# How the potential behind a guard strip responds

**Lecturer:** Take an epitaxial layer of thickness $d$ = 10 µm and uniform, isotropic resistivity $\rho$ on an insulating barrier. On top lies a grounded guard strip of width $w$ = 5 µm, an equipotential without contact resistance. The rest of the surface is insulating. The layer is laterally unbounded and the strip infinitely long, so the problem is two-dimensional. We set displacement currents to zero, in the layer and through the barrier, and the potential $\phi$ obeys Laplace's equation.

A current $I$ per unit strip length arrives from a distant source on one side, and the guard collects all of it. Far out on the other side, a probe that draws no current reads $V$. How does $V$ respond if we double $\rho$, $w$ or $d$?

**Student:** It doesn't. No net current flows on the far side and the guard is grounded, so why isn't $V$ zero whatever we change?

**Lecturer:** Zero net current makes the potential level off, but it does not fix the level. The guard grounds the top face, not the cross-section beneath it. Let $x$ run from the middle of the strip toward the source, and $y$ downward from the surface. Under the strip, $\phi=0$ at $y=0$ and $\partial\phi/\partial y=0$ at $y=d$. The separable solutions that decay away from the source are

$$\phi_n\propto\sin\frac{(2n+1)\pi y}{2d}\,\exp\frac{(2n+1)\pi x}{2d},\qquad n=0,1,2,\dots$$

Across the width of the strip, the slowest falls by the factor

$$q=e^{-k},\qquad k=\frac{\pi w}{2d}.$$

So estimate that $V$ is proportional to $q$. Also, $\rho I$ is a voltage and the geometry has just two lengths, so linearity and dimensions require $V=\rho I\,f(w/d)$ for some function $f$.

At fixed $I$ this gives four predictions. Doubling $\rho$ doubles $V$. Doubling $w$ lowers it, by an estimated factor $q$ = 0.456. Doubling $d$ raises it, by an estimated factor $q^{-1/2}$ = 1.48. Doubling both $w$ and $d$ changes nothing.

**Student:** I doubt the sign for the thickness. A thicker layer has a lower sheet resistance $\rho/d$, so shouldn't the same current give less voltage? And the guard is narrower than your decay length $2d/\pi$ = 6.37 µm. Why should I trust one mode?

**Lecturer:** Sheet resistance sets the potential gradient where a net current flows along the layer, and beyond the guard none does. To include all the modes, put $z=x+iy$ and map conformally:

$$\zeta=\frac{e^{\pi z/d}-\cosh k}{\sinh k}=\cosh(\alpha+i\beta).$$

The first equality takes the layer to the upper half of the $\zeta$ plane, with the guard on $-1\le\zeta\le1$. The second takes that half-plane to the region $\alpha\ge0$, $0\le\beta\le\pi$. The guard becomes the end $\alpha=0$, and the source lies at $\alpha\to\infty$. The surface on the source side becomes $\beta=0$. The far surface and the barrier together form $\beta=\pi$.

A conformal map preserves Laplace's equation and the current through each boundary segment. We therefore have a uniform bar of width $\pi$, with insulating sides and a grounded end, in which

$$\phi=\frac{\rho I}{\pi}\,\alpha .$$

The probe, at $x\to-\infty$, maps to $\zeta=-\coth k$. Its coordinate $\alpha_f$ satisfies $\cosh\alpha_f=\coth k$, so $e^{\alpha_f}=(\cosh k+1)/\sinh k=\coth(k/2)$. Hence

$$\boxed{V=\frac{\rho I}{\pi}\ln\coth\frac{\pi w}{4d}}$$

Since $\coth(k/2)=(1+q)/(1-q)$, this is also

$$V=\frac{2\rho I}{\pi}\operatorname{artanh}q=\frac{2\rho I}{\pi}\,q\left(1+\frac{q^2}{3}+\frac{q^4}{5}+\cdots\right).$$

For $w\gg d$ it approaches $(2\rho I/\pi)\,e^{-\pi w/(2d)}$, which is the one-mode estimate with its prefactor supplied.

With the assumed values $\rho$ = 0.1 Ω·m and $I$ = 1 A/m, our model gives a starting potential $V_0$ = 31.3 mV. The leading term alone gives 29.0 mV, which is 7.4% too low.

**Student:** So the bracket matters at this width. Could it reverse one of your signs?

**Lecturer:** No. Differentiation gives $d\alpha_f/dk=-1/\sinh k$, so for every $k>0$

$$\frac{\partial\ln V}{\partial\ln w}=-\frac{\partial\ln V}{\partial\ln d}=-\frac{k}{\alpha_f\sinh k}<0 .$$

In our geometry this slope is −0.919.

The bracket in fact strengthens both responses, because it increases with $q$. Doubling $w$ replaces $q$ by $q^2$ and shrinks the bracket. The potential falls to 13.4 mV, a factor 0.429 against the estimated 0.456. Doubling $d$ replaces $q$ by $\sqrt q$ and enlarges the bracket. The potential rises to 52.2 mV, a factor 1.67 against the estimated 1.48. Halving $d$ has the same effect as doubling $w$.

**Student:** A slope that close to $-1$ looks like $V\propto1/w$. Wouldn't a tenfold reduction then need a guard 50 µm wide?

**Lecturer:** The slope changes with width, so invert the formula instead. The relation $\cosh\alpha_f=\coth k$ is equivalent to $\sinh\alpha_f\,\sinh k=1$, which is symmetric in $\alpha_f$ and $k$. Thus $k=\ln\coth(\alpha_f/2)$, and the width needed for a target $V$ is

$$w=\frac{2d}{\pi}\ln\coth\frac{\pi V}{2\rho I}.$$

For $V=V_0/10$ this is 19.2 µm. In the wide limit, each further factor of ten costs the same added width, $(2d/\pi)\ln10$ = 14.7 µm.

**Student:** Or I could lower the resistivity. But you have held the current fixed throughout. What if the source fixes its voltage?

**Lecturer:** Reason it out first. Lowering $\rho$ then raises $I$ so that $\rho I$ stays the same, and $V$ does not move. By Rayleigh's monotonicity law, enlarging a contact or adding conducting material lowers the resistance between source and guard. Widening and thickening therefore both raise $I$. Widening should help less than before, and thickening should hurt more. This is where your sheet resistance enters.

Now calculate. Let the source be an electrode spanning the layer, at potential $U$ and at a distance $L\gg d$ from the near edge of the guard. In that limit $\alpha\to\ln(2|\zeta|)$, which becomes independent of $y$. Setting $x=w/2+L$ gives the coordinate $\alpha_s$ of the source:

$$\alpha_s=\frac{\pi L}{d}+\ln\frac{4}{1-q^2},\qquad U=\frac{\rho I}{\pi}\,\alpha_s,\qquad \frac VU=\frac{\alpha_f}{\alpha_s}.$$

With an assumed $L$ = 50 µm, a source at $U$ = 552 mV reproduces our original current. Hold $U$ and $L$ fixed. Doubling $w$ then raises $I$ by 1.1%, and doubling $d$ raises it by 76%. The two kinds of drive compare as follows.

| Change | $V/V_0$ at fixed $I$ | $V/V_0$ at fixed $U$ and $L$ |
|---|---|---|
| Double $\rho$ | 2 | 1 |
| Double $w$ | 0.429 | 0.433 |
| Double $d$ | 1.67 | 2.93 |
| Double $w$ and $d$ | 1 | 1.83 |

**Student:** The last entry contradicts your scaling argument. The ratio $w/d$ hasn't changed.

**Lecturer:** Nor has $V/(\rho I)$. But $L$ is a third length, and we did not double it. The term $\pi L/d$ in $\alpha_s$ is halved, so the current rises by the factor 1.83, and $V$ rises with it.

**Student:** One more objection. You have tied the guard to a perfect ground. Does widening still pay if its return path has resistance?

**Lecturer:** Go back to fixed $I$, and let $r$ be the return resistance multiplied by the length of strip that it serves. The guard then sits at the potential $rI$. Adding this constant to $\phi$ satisfies the new boundary condition and changes no current. So $V$ must rise, and the added part cannot respond to $w$:

$$V=rI+\frac{\rho I}{\pi}\ln\coth\frac{\pi w}{4d}.$$

With an assumed $r$ = 0.005 Ω·m, the potential rises by 16% to 36.3 mV. Doubling $w$ now multiplies it by 0.507 instead of 0.429. By the inversion formula, the two terms are equal at

$$w=\frac{2d}{\pi}\ln\coth\frac{\pi r}{2\rho},$$

which is 16.2 µm. Beyond that width the return path contributes more than the leakage beneath the strip.

No width brings $V$ below $rI$ = 5 mV, which is 13.8% of the value for the original guard. With this return resistance, widening alone cannot deliver your tenfold reduction.

The guard width $w$ varies along the horizontal axis of the plot, with $V$ on a logarithmic scale and $d$ = 10 µm, $\rho$ = 0.1 Ω·m and $I$ = 1 A/m held fixed. With a perfect ground, the full result lies above the leading term for narrow guards and joins its straight exponential decline for wide ones. With $r$ = 0.005 Ω·m, the curve instead bends toward the floor $rI$, which supplies more than half of $V$ beyond $w$ = 16.2 µm.

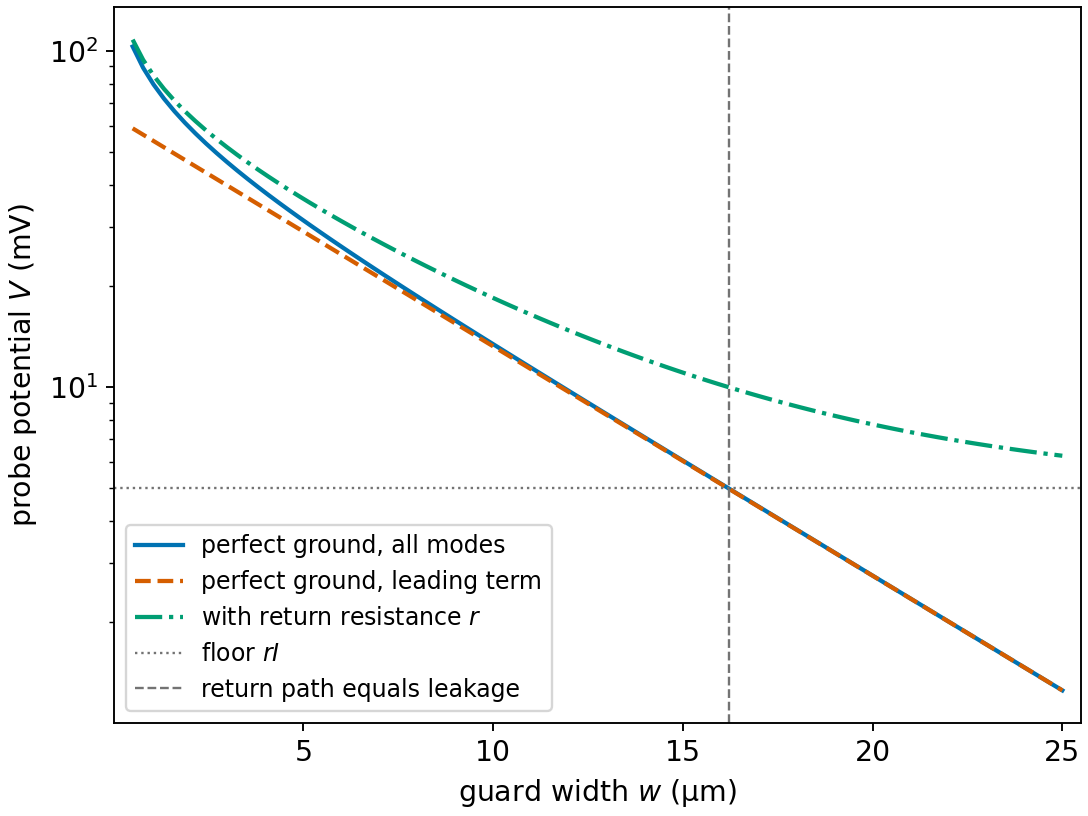

